\section*{Margin comments on the scaling equation of state at order $\epsilon$}

\paragraph{Comment 1. Premises and the claim.}
An $N$-component field $\phi$ in $d=4-\epsilon$ dimensions has the weight $e^{-S}$ with
\begin{equation}
S=\int d^dx\left[\tfrac12(\nabla\phi)^2+\tfrac12 r_0\phi^2+\tfrac{g_0}{24}(\phi^2)^2-H_0\phi_1\right].
\label{action}
\end{equation}
Here $\langle\phi_1\rangle=M_0\ge 0$, and the renormalised $t$ is proportional to $T-T_c$ near the critical temperature $T_c$. Integrals are dimensionally regularised. The claim is that, at fixed $x>-1$ and in units with $f(0)=1$ and $f(-1)=0$,
\begin{equation}
H=M^\delta f(x),\qquad x=t/M^{1/\beta},
\label{scaling}
\end{equation}
\begin{equation}
\begin{aligned}
f(x)=1+x+\frac{\epsilon}{2(N+8)}\big[&3(x+3)\ln(x+3)+(N-1)(x+1)\ln(x+1)\\
&+6x\ln2-9(x+1)\ln3\big]+O(\epsilon^2).
\end{aligned}
\label{result}
\end{equation}

\paragraph{Comment 2. Why one loop suffices.}
Put $\phi=\varphi/\sqrt{g_0}$. At $H_0=0$ the action becomes $1/g_0$ times an expression free of $g_0$, so $g_0$ counts loops. At fixed $g_0M_0^2$, the $l$-loop part of $H_0/M_0$ is of order $g_0^l$. After renormalisation the coefficients are finite, and the fixed-point coupling found below is of order $\epsilon$. Two loops therefore enter at order $\epsilon^2$.

\paragraph{Comment 3. The two masses.}
The second derivatives of the potential at $\phi=(M_0,0,\dots,0)$ are
\begin{equation}
m_L=r_0+\tfrac12g_0M_0^2,\qquad m_T=r_0+\tfrac16g_0M_0^2,
\label{masses}
\end{equation}
once along the magnetisation and $N-1$ times across it. The Gaussian integral over fluctuations adds $\frac12\int_q[\ln(q^2+m_L)+(N-1)\ln(q^2+m_T)]$ to the effective potential, with $\int_q=\int d^dq/(2\pi)^d$. Its derivative with respect to $M_0$ gives
\begin{equation}
\frac{H_0}{M_0}=r_0+\frac{g_0M_0^2}{6}+\frac{g_0}{2}I(m_L)+\frac{(N-1)g_0}{6}I(m_T),\quad I(m)=\int_q\frac1{q^2+m}.
\label{bare}
\end{equation}

\paragraph{Comment 4. The integral and its pole.}
For $0<d<2$ and $m>0$ the radial integral converges to $I(m)=\Gamma(1-d/2)\,m^{d/2-1}/(4\pi)^{d/2}$. Continued to $d=4-\epsilon$, this reads
\begin{equation}
I(m)=-\frac{A}{\epsilon}\,m^{1-\epsilon/2},\qquad A=\frac{2\,\Gamma(1+\epsilon/2)}{(1-\epsilon/2)(4\pi)^{2-\epsilon/2}},
\label{pole}
\end{equation}
by two uses of $\Gamma(z+1)=z\Gamma(z)$. Absorbing $A$ into the coupling leaves no further constant at this order. Since $I(m)\to0$ as $m\to0$, the critical value of $r_0$ is zero to this order.

\paragraph{Comment 5. Removing the poles.}
Multiplicative renormalisability of this theory permits
\begin{equation}
M_0=Z^{1/2}M,\quad H_0=Z^{-1/2}H,\quad r_0=Z_t t,\quad g_0=\mu^\epsilon uZ_u/A,
\label{zfactors}
\end{equation}
with $\mu$ a momentum scale. The one-loop self-energy of the symmetric phase is independent of momentum, hence $Z=1+O(u^2)$. Set $\mu=1$, $y=M^2/A$, $L=t+uy/2$ and $K=t+uy/6$. The loop terms in \eqref{bare} have the pole
\begin{equation}
-\frac u\epsilon\left[\frac L2+\frac{(N-1)K}{6}\right]
=-\frac u\epsilon\left[\frac{N+2}{6}\,t+\frac{N+8}{36}\,uy\right].
\end{equation}
It is cancelled by
\begin{equation}
Z_t=1+\frac{(N+2)u}{6\epsilon},\qquad Z_u=1+\frac{(N+8)u}{6\epsilon}.
\label{zs}
\end{equation}
Because $m^{1-\epsilon/2}=m-\frac\epsilon2m\ln m+O(\epsilon^2)$, the finite remainder is
\begin{equation}
\frac HM=t+\frac{uy}{6}+\frac u4L\ln L+\frac{(N-1)u}{12}K\ln K,
\label{finite}
\end{equation}
up to terms of order $u\epsilon$ and $u^2$.

\paragraph{Comment 6. The fixed point.}
At fixed $g_0$, differentiating $\ln(\mu^\epsilon uZ_u)$ with respect to $\ln\mu$ gives
\begin{equation}
\mu\frac{du}{d\mu}=-\epsilon u+\frac{N+8}{6}u^2+O(u^3),\qquad u^*=\frac{6\epsilon}{N+8}+O(\epsilon^2).
\label{flow}
\end{equation}
At fixed $r_0$, likewise, $d\ln t/d\ln\mu=(N+2)u/6+O(u^2)$. Its value at $u^*$ is $\kappa=(N+2)\epsilon/(N+8)+O(\epsilon^2)$.

\paragraph{Comment 7. Why the logarithms exponentiate.}
Bare quantities do not depend on $\mu$. With $\eta=d\ln Z/d\ln\mu$ taken at $u^*$, the renormalised field obeys
\begin{equation}
\left[\mu\partial_\mu+\kappa\,t\,\partial_t-\tfrac\eta2(M\partial_M+1)\right]H(t,M,\mu)=0 .
\label{rg}
\end{equation}
Integrate this from $\mu$ to $\rho\mu$. Then use the momentum dimensions $2$, $(d-2)/2$ and $(d+2)/2$ of $t$, $M$ and $H$:
\begin{equation}
H(t,M,\mu)=\rho^{(d+2-\eta)/2}\,H\!\left(t\rho^{\kappa-2},\,M\rho^{-(d-2+\eta)/2},\,\mu\right).
\end{equation}
Choosing $\rho=M^{2/(d-2+\eta)}$ at $\mu=1$ makes the second argument $1$. This is the form \eqref{scaling}, with
\begin{equation}
\delta=\frac{d+2-\eta}{d-2+\eta}=3+\epsilon+O(\epsilon^2),\qquad
\frac1\beta=\frac{2(2-\kappa)}{d-2+\eta}=2+\frac{6\epsilon}{N+8}+O(\epsilon^2),
\label{exponents}
\end{equation}
since $\eta=O(\epsilon^2)$ by Comment 5.

\paragraph{Comment 8. Reading off the function.}
Set $u=u^*$ in \eqref{finite} and measure both $M$ and $H$ in units of $A^{1/2}(6/u^*)^{1/2}$. Then $uy/6$ becomes $M^2$, and
\begin{equation}
\begin{aligned}
\frac HM=t+M^2+\frac{\epsilon}{2(N+8)}\big[&3(t+3M^2)\ln(t+3M^2)\\
&+(N-1)(t+M^2)\ln(t+M^2)\big].
\end{aligned}
\label{unscaled}
\end{equation}
With $x_0=t/M^2$, each logarithm splits into $\ln M^2$ plus $\ln(x_0+3)$ or $\ln(x_0+1)$. The $\ln M$ terms of $H/M^3$ add up to
\begin{equation}
\epsilon\ln M\left[1+\frac{N+2}{N+8}\,x_0\right].
\end{equation}
Expanding $M^{\delta-3}(1+x)$ with \eqref{exponents} gives the same terms: $\epsilon(1+x_0)\ln M$ from the prefactor and $-6\epsilon x_0\ln M/(N+8)$ from $x$. What remains is the scaling function before normalisation,
\begin{equation}
\begin{aligned}
\tilde f(x)&=1+x+\epsilon f_1(x),\\
f_1(x)&=\frac{3(x+3)\ln(x+3)+(N-1)(x+1)\ln(x+1)}{2(N+8)}.
\end{aligned}
\label{raw}
\end{equation}

\paragraph{Comment 9. Where $\ln2$ and $\ln3$ come from.}
Changing the units of $t$ and $H$ replaces $\tilde f(x)$ by $f(x)=\tilde f(qx)/p$. Put $q=1+\epsilon q_1$ and $p=1+\epsilon p_1$. At fixed $x>-1$,
\begin{equation}
f(x)=1+x+\epsilon\left[f_1(x)+q_1x-p_1(1+x)\right]+O(\epsilon^2).
\end{equation}
The condition $f(0)=1$ gives $p_1=f_1(0)=9\ln3/[2(N+8)]$. The condition $f\to0$ as $x\to-1^+$, imposed order by order, gives $q_1=f_1(-1)=6\ln2/[2(N+8)]$, because $(x+1)\ln(x+1)\to0$. Insertion yields \eqref{result}.

\paragraph{Comment 10. The susceptibility ratio for $N=1$.}
Define $\chi=\partial M/\partial H$ at $H\to0^+$ and $\chi=\Gamma_\pm|t|^{-\gamma}$ for $t\gtrless0$. From \eqref{scaling},
\begin{equation}
\chi^{-1}=M^{\delta-1}\left[\delta f(x)-x f'(x)/\beta\right],\qquad \gamma=\beta(\delta-1).
\end{equation}
On the coexistence curve $x=-1$ and $f=0$, so $\Gamma_-^{-1}=f'(-1)/\beta$. For $N>1$ the derivative of \eqref{result} contains $(N-1)\ln(x+1)$ and diverges there, which is why $N=1$ is taken. Above $T_c$, $H$ is linear in $M$ at small $M$, so $f\to x^\gamma/\Gamma_+$ as $x\to\infty$. With $\gamma=1+\epsilon/6$ and $\beta=\frac12-\frac\epsilon6$ to first order, \eqref{result} gives
\begin{equation}
\Gamma_+^{-1}=1+\frac\epsilon6(2\ln2-3\ln3),\qquad
f'(-1)=1+\frac\epsilon6(1+3\ln2-3\ln3).
\end{equation}
Therefore
\begin{equation}
\frac{\Gamma_+}{\Gamma_-}=\frac{\Gamma_+f'(-1)}{\beta}
=2\left[1+\frac\epsilon2+\frac\epsilon6\ln2\right]+O(\epsilon^2)
=2^{\gamma-1}\frac\gamma\beta+O(\epsilon^2).
\end{equation}

\paragraph{Comment 11. Two readings on a scaled plot.}
Take a model ferromagnet with the compiled Curie temperature of EuS, $T_c=16.6$ K (arXiv:1003.2039), and assumed $N=3$ and $d=3$. Let $m$ be the magnetisation divided by its saturation value, $b$ the field in tesla, and $\tau=(T-T_c)/T_c$. Restoring units in \eqref{scaling} gives
\begin{equation}
b=b_c\,m^\delta f(x),\qquad x=\tau\,(m_0/m)^{1/\beta}.
\label{physical}
\end{equation}
Thus $b=b_cm^\delta$ at $T_c$, and $m=m_0(-\tau)^\beta$ on the coexistence curve. The amplitudes are assumed to be $b_c=20$ T and $m_0=1.2$. The first-order expressions for $f$, $\delta$ and $1/\beta$ are evaluated at $\epsilon=1$, which gives $\delta=4.00$ and $1/\beta=2.55$.

For $m=0.3$ the results are
\begin{equation}
\begin{array}{cccc}
T\ (\mathrm{K}) & x & f(x) & b\ (\mathrm{T})\\
17.0 & 0.821 & 1.96 & 0.317\\
16.4 & -0.411 & 0.554 & 0.0898
\end{array}
\end{equation}
The order-$\epsilon$ term raises $f$ above $1+x$ at the higher temperature and lowers it below $1+x$ at the lower one. In this model, any other reading with the same $x$ has the same $b/m^\delta$, so it falls on the same point of the scaled plot.

The scaling variable $x$ runs along the horizontal axis of the scaled plot, where the first-order $f(x)$ at $N=3$ and $\epsilon=1$ is drawn with the line $1+x$ and the two calculated readings. The curves meet at $x=0$ and towards $x=-1$, as the normalisation requires. Between these values $f$ lies slightly below the line, and for $x>0$ it rises increasingly above it.

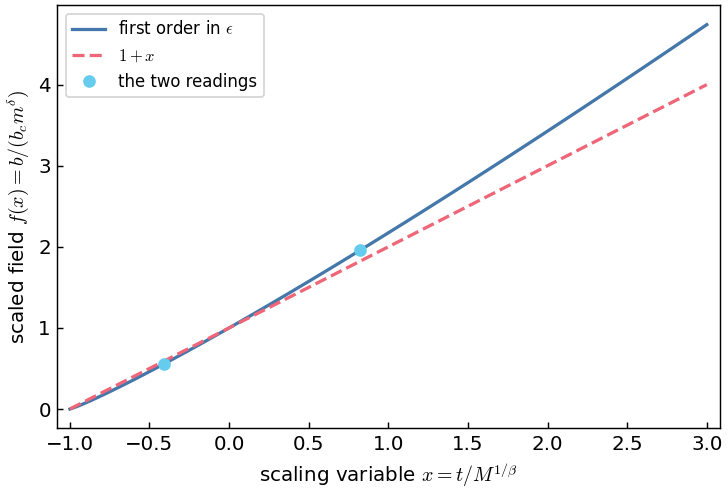

